\section*{Residual resistivity of a partly ordered B2 compound}

\subsection*{Question}

A binary compound of atoms A and B has the B2 structure, with two interpenetrating simple cubic sublattices $\alpha$ and $\beta$. The mean atomic fraction of A is $c$. The long-range order parameter $S$ is the A occupancy of $\alpha$ minus the A occupancy of $\beta$.

\begin{enumerate}
\item[(a)] Express the sublattice occupancies by $c$ and $S$, and give the allowed range of $S$. \hfill [3]
\item[(b)] Separate the crystal potential into a periodic part and a fluctuation, and find the mean square matrix element of the fluctuation. \hfill [6]
\item[(c)] Find the transport relaxation rate and the resistivity. \hfill [8]
\item[(d)] Show that the residual resistivity is proportional to $c(1-c)-S^2/4$, and reduce the result to $c=1/2$. \hfill [4]
\item[(e)] Evaluate the result for a model of a sputtered NiAl film with $S=0.8$ before anneal. \hfill [4]
\end{enumerate}

\subsection*{Premises and conventions}

\begin{enumerate}
\item The crystal has volume $\mathcal V$, periodic boundaries and $N$ sites, half of them on each sublattice. The cubic cell of edge $a$ holds one site of each kind, so the volume per site is $v_0=\mathcal V/N=a^3/2$. The edge $a$ does not depend on $c$ or $S$.
\item Each site holds one atom, A or B, at its ideal position. The occupations of different sites are statistically independent, and their mean is the same for all sites of one sublattice.
\item The potential is a sum of atomic potentials $U_A$ and $U_B$. Their difference $u(\mathbf r)=U_A(\mathbf r)-U_B(\mathbf r)$ is real and spherically symmetric, and it does not depend on $c$ or $S$.
\item The conduction states of the averaged crystal are represented by plane waves with energy $\varepsilon_k=\hbar^2k^2/(2m)$. The mass $m$ and the electron density $n$ do not depend on $c$ or $S$. Changes of the Fermi surface caused by order are thereby set aside.
\item The fluctuation is weak. Its scattering rate is taken to second order, by Fermi's golden rule, and is replaced by its average over configurations. Scattering conserves spin.
\item The temperature tends to zero. Phonons, surfaces and grain boundaries are left out, so $\rho$ below is the contribution of site disorder.
\end{enumerate}

The electron charge is $-e$ with $e>0$.

\subsection*{Solution}

\paragraph{(a) Sublattice occupancies.}

Let $p_\alpha$ and $p_\beta$ be the probabilities that a site of the respective sublattice holds an A atom. The sublattices have equal numbers of sites, so the definitions of $c$ and $S$ read
\begin{equation}
\frac{p_\alpha+p_\beta}{2}=c,\qquad p_\alpha-p_\beta=S .
\end{equation}
Adding and subtracting half of the second relation gives
\begin{equation}
p_\alpha=c+\frac S2,\qquad p_\beta=c-\frac S2 .
\label{occ}
\end{equation}
Exchanging the names of the sublattices changes the sign of $S$, so $S\ge 0$ may be chosen. Both probabilities must lie between 0 and 1. The conditions $p_\beta\ge0$ and $p_\alpha\le1$ then give
\begin{equation}
0\le S\le 2\min(c,\,1-c).
\label{range}
\end{equation}
The value $S=1$ therefore requires $c=1/2$.

\paragraph{(b) The fluctuation and its matrix element.}

Let $\eta_i=1$ if site $i$ holds A, and $\eta_i=0$ if it holds B. The potential is
\begin{equation}
V(\mathbf r)=\sum_i\left[U_B(\mathbf r-\mathbf R_i)+\eta_i\,u(\mathbf r-\mathbf R_i)\right].
\end{equation}
The configurational mean of $\eta_i$ is $p_i$, equal to $p_\alpha$ or $p_\beta$. Adding and subtracting this mean gives $V=\bar V+W$, with
\begin{equation}
\bar V(\mathbf r)=\sum_i\left[U_B(\mathbf r-\mathbf R_i)+p_i\,u(\mathbf r-\mathbf R_i)\right],
\end{equation}
\begin{equation}
W(\mathbf r)=\sum_i(\eta_i-p_i)\,u(\mathbf r-\mathbf R_i).
\end{equation}
The mean potential $\bar V$ has the period of the B2 cell. Its eigenstates are Bloch states, which are stationary, so $\bar V$ causes no transitions between them. Transitions come from $W$.

By premise 4 the states are $\mathcal V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$. Define $\mathbf q=\mathbf k'-\mathbf k$ and the Fourier transform
\begin{equation}
\tilde u(q)=\int u(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\end{equation}
It depends on the length of $\mathbf q$ because $u$ is spherically symmetric. Shifting the integration variable by $\mathbf R_i$ in each term yields
\begin{equation}
\langle\mathbf k'|W|\mathbf k\rangle=\frac{\tilde u(q)}{\mathcal V}\sum_i(\eta_i-p_i)\,e^{-i\mathbf q\cdot\mathbf R_i}.
\end{equation}
With an overline for the configurational average, the mean square is
\begin{equation}
\overline{|\langle\mathbf k'|W|\mathbf k\rangle|^2}
=\frac{|\tilde u(q)|^2}{\mathcal V^2}\sum_{i,j}e^{-i\mathbf q\cdot(\mathbf R_i-\mathbf R_j)}\;
\overline{(\eta_i-p_i)(\eta_j-p_j)} .
\end{equation}
For $i\neq j$ the occupations are independent, so the average factorises into two means that vanish. For $i=j$ the relation $\eta_i^2=\eta_i$ gives
\begin{equation}
\overline{(\eta_i-p_i)^2}=p_i-2p_i^2+p_i^2=p_i(1-p_i).
\end{equation}
The phase factors equal 1 in these diagonal terms. Hence
\begin{equation}
\overline{|\langle\mathbf k'|W|\mathbf k\rangle|^2}=\frac{N}{\mathcal V^2}\,|\tilde u(q)|^2\,\Phi,
\qquad
\Phi=\frac1N\sum_i p_i(1-p_i).
\label{msq}
\end{equation}
Composition and order enter through the factor $\Phi$, which does not depend on $\mathbf q$.

\paragraph{(c) Relaxation rate and resistivity.}

The golden rule gives the transition rate
\begin{equation}
w_{\mathbf k\mathbf k'}=\frac{2\pi}{\hbar}\,\overline{|\langle\mathbf k'|W|\mathbf k\rangle|^2}\;\delta(\varepsilon_{k'}-\varepsilon_k),
\end{equation}
which is symmetric in $\mathbf k$ and $\mathbf k'$. The occupation factors for scattering in and out combine to $f_{\mathbf k'}(1-f_{\mathbf k})-f_{\mathbf k}(1-f_{\mathbf k'})=f_{\mathbf k'}-f_{\mathbf k}$. In a uniform static field $\mathbf E$ the equation of motion is $\hbar\dot{\mathbf k}=-e\mathbf E$, and the steady Boltzmann equation reads
\begin{equation}
-\frac e\hbar\,\mathbf E\cdot\nabla_{\mathbf k}f_{\mathbf k}=\sum_{\mathbf k'}w_{\mathbf k\mathbf k'}\,(f_{\mathbf k'}-f_{\mathbf k}).
\end{equation}
To first order in $\mathbf E$, the left side contains the equilibrium function $f_0(\varepsilon)$. With $\mathbf v=\hbar\mathbf k/m$ it becomes $-e\,\mathbf E\cdot\mathbf v\,f_0'$, where the prime denotes $d/d\varepsilon$. Try the solution
\begin{equation}
f_{\mathbf k}=f_0+e\,\tau\,(\mathbf E\cdot\mathbf v)\,f_0' ,
\label{ansatz}
\end{equation}
with $\tau$ a function of energy. Scattering is elastic, so $\tau$ and $f_0'$ have the same values at $\mathbf k$ and $\mathbf k'$. The collision term is then
\begin{equation}
e\,\tau f_0'\,\frac{\hbar}{m}\,\mathbf E\cdot\sum_{\mathbf k'}w_{\mathbf k\mathbf k'}(\mathbf k'-\mathbf k).
\end{equation}
At fixed energy the rate depends on the angle $\theta$ between $\mathbf k$ and $\mathbf k'$. The components of $\mathbf k'$ perpendicular to $\mathbf k$ cancel in the sum over azimuth, and the parallel component leaves $\mathbf k\cos\theta$. The collision term therefore equals $-(f_{\mathbf k}-f_0)\sum_{\mathbf k'}w_{\mathbf k\mathbf k'}(1-\cos\theta)$. Equation (\ref{ansatz}) solves the Boltzmann equation if
\begin{equation}
\frac1\tau=\sum_{\mathbf k'}w_{\mathbf k\mathbf k'}(1-\cos\theta).
\label{tau}
\end{equation}

The density of states per spin and volume at the Fermi energy $\varepsilon_F$ is
\begin{equation}
g=\frac{m k_F}{2\pi^2\hbar^2},
\end{equation}
where $k_F$ is the Fermi wave number. Spin is conserved, so the final states of one spin are counted. For elastic scattering on the Fermi sphere $q=2k_F\sin(\theta/2)$, and the sum over $\mathbf k'$ becomes $\mathcal V g$ times the average over directions. Define
\begin{equation}
M=\frac12\int_0^\pi\left|\tilde u\!\left(2k_F\sin\tfrac\theta2\right)\right|^2(1-\cos\theta)\sin\theta\,d\theta .
\label{M}
\end{equation}
Inserting (\ref{msq}) into (\ref{tau}) and using $N/\mathcal V=1/v_0$ gives
\begin{equation}
\frac1\tau=\frac{2\pi}{\hbar}\,\frac{g\,M}{v_0}\,\Phi .
\label{rate}
\end{equation}

The current density is $\mathbf J=-(2e/\mathcal V)\sum_{\mathbf k}\mathbf v f_{\mathbf k}$, with the factor 2 for spin. The equilibrium part vanishes by symmetry. At zero temperature $-f_0'=\delta(\varepsilon-\varepsilon_F)$, and the directional average of $v_x^2$ on the Fermi sphere is $v_F^2/3$, with $v_F=\hbar k_F/m$. The conductivity is
\begin{equation}
\sigma=2e^2 g\,\tau\,\frac{v_F^2}{3}=\frac{e^2\tau}{m}\,\frac{k_F^3}{3\pi^2}=\frac{ne^2\tau}{m},
\end{equation}
because a filled Fermi sphere with two spins contains $n=k_F^3/(3\pi^2)$ electrons per volume. Consequently
\begin{equation}
\rho=\frac{m}{ne^2\tau}=K\,\Phi,\qquad K=\frac{2\pi m\,g\,M}{\hbar\,ne^2v_0}.
\label{K}
\end{equation}
By the premises, $u$, $m$, $n$ and $v_0$ do not depend on $c$ or $S$, so neither does $K$.

\paragraph{(d) Dependence on composition and order.}

Half of the sites have $p_i=p_\alpha$ and half have $p_i=p_\beta$. From (\ref{occ}),
\begin{equation}
\Phi=\frac{p_\alpha+p_\beta}{2}-\frac{p_\alpha^2+p_\beta^2}{2}
=c-\left(c^2+\frac{S^2}{4}\right),
\end{equation}
since the cross terms $\pm cS$ cancel in the sum of squares. The residual resistivity is therefore
\begin{equation}
\boxed{\;\rho(c,S)=K\left[c(1-c)-\frac{S^2}{4}\right]\;}
\label{main}
\end{equation}
Setting $S=0$ gives $\rho(c,0)=Kc(1-c)$. Division by this value, for $0<c<1$, yields
\begin{equation}
\frac{\rho(c,S)}{\rho(c,0)}=1-\frac{S^2}{4c(1-c)} .
\end{equation}
At $c=1/2$ the denominator equals 1. With $\rho_{\mathrm{dis}}=K/4$ for the fully disordered equiatomic alloy,
\begin{equation}
\boxed{\;\rho\left(\tfrac12,S\right)=\rho_{\mathrm{dis}}\,(1-S^2)\;}
\label{half}
\end{equation}

Two limits check the formula. At $c=1/2$ and $S=1$ every site has a definite occupant, and (\ref{half}) gives zero. For $c\le1/2$ the largest order allowed by (\ref{range}) is $S=2c$, which gives $p_\beta=0$ and $p_\alpha=2c$. Equation (\ref{main}) then becomes
\begin{equation}
\rho(c,2c)=K\,c\,(1-2c),
\end{equation}
in agreement with the direct average $\tfrac12\cdot2c(1-2c)$ of the site variance. For $0<c<1/2$ this is positive, so a composition deficit of A leaves a residual resistivity even at the largest allowed order.

How much residual resistivity remains at each composition when the order is as large as (\ref{range}) allows? The plot shows $\rho/K$ from (\ref{main}) against $c$ up to $c=1/2$, with $K$ held fixed, for no order, half the largest order and the largest order. At the largest order the resistivity rises to a maximum at $c=1/4$ and falls to zero at $c=1/2$, whereas without order it rises all the way to $c=1/2$.

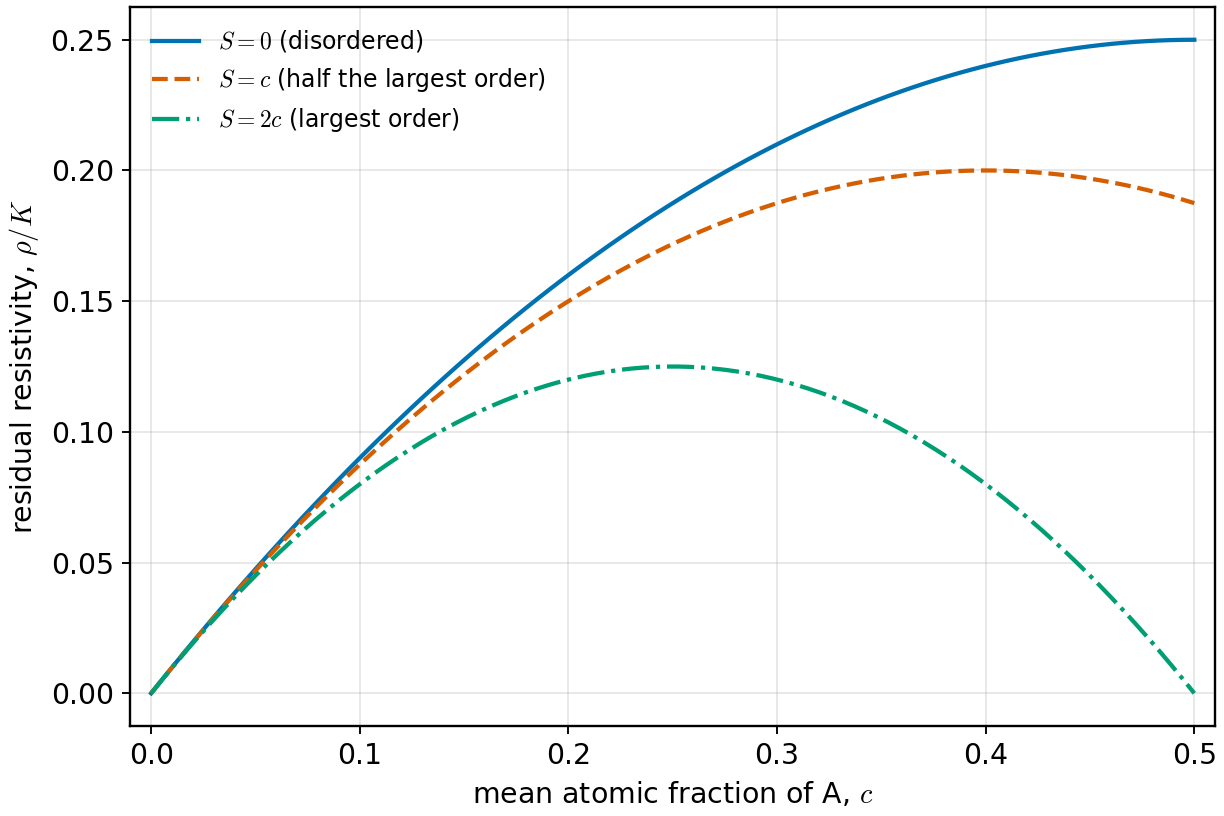

The result at $c=1/2$ can also be expressed by the fraction $x$ of sites on each sublattice that hold the wrong atom. Here $p_\alpha=1-x$ and $p_\beta=x$, so $S=1-2x$ and
\begin{equation}
\rho=4\rho_{\mathrm{dis}}\,x(1-x).
\label{wrong}
\end{equation}

\paragraph{(e) Numerical illustration.}

The film is represented by a model B2 crystal with A = Ni, B = Al, $c=1/2$ and $S=0.8$ before anneal. Its assumed parameters are a cell edge $a=0.3$ nm, 1 conduction electron per site, and a mass $m$ equal to the free-electron mass. The potential difference is assumed to be a contact term,
\begin{equation}
u(\mathbf r)=\Delta\,v_0\,\delta(\mathbf r),
\end{equation}
with an assumed strength $\Delta=1$ eV. The resistivities that follow belong to this model.

The Fourier transform is the constant $\tilde u=\Delta v_0$. The angular integral in (\ref{M}) is then
\begin{equation}
M=\Delta^2v_0^2\,\frac12\int_0^\pi(1-\cos\theta)\sin\theta\,d\theta=\Delta^2v_0^2 .
\end{equation}
Substituting $M$, $g$ and $n=k_F^3/(3\pi^2)$ in (\ref{K}) gives
\begin{equation}
\rho=\frac{3\pi m^2v_0\Delta^2}{\hbar^3e^2k_F^2}\,\Phi .
\label{contact}
\end{equation}

The site volume is $v_0=0.0135$ nm$^3$, the electron density is $n=74.1$ nm$^{-3}$, and $k_F=(3\pi^2n)^{1/3}=13.0$ nm$^{-1}$. The disorder factor is
\begin{equation}
\Phi=\frac14-\frac{S^2}{4}=0.090.
\end{equation}
For the fully disordered crystal, $\Phi=1/4$ in (\ref{contact}) gives
\begin{equation}
\rho_{\mathrm{dis}}=13.3\ \mu\Omega\,\mathrm{cm}.
\end{equation}
At $S=0.8$ the ratio is $1-S^2=0.36$, so the film before anneal has
\begin{equation}
\boxed{\;\rho=4.80\ \mu\Omega\,\mathrm{cm}\;}
\end{equation}
The fraction of wrongly occupied sites is $x=(1-S)/2=0.10$, and (\ref{wrong}) returns the same ratio.

The mean free path $\ell=v_F\tau$ tests whether scattering is weak in the model. For the fully disordered crystal $k_F\ell=70.2$, which exceeds 10. By (\ref{rate}) the rate is smaller at $S=0.8$, so $k_F\ell$ is larger there. An anneal that raised $S$ to 1 at $c=1/2$ would lower the model's resistivity by the full 4.80 $\mu\Omega\,$cm, because (\ref{half}) then vanishes.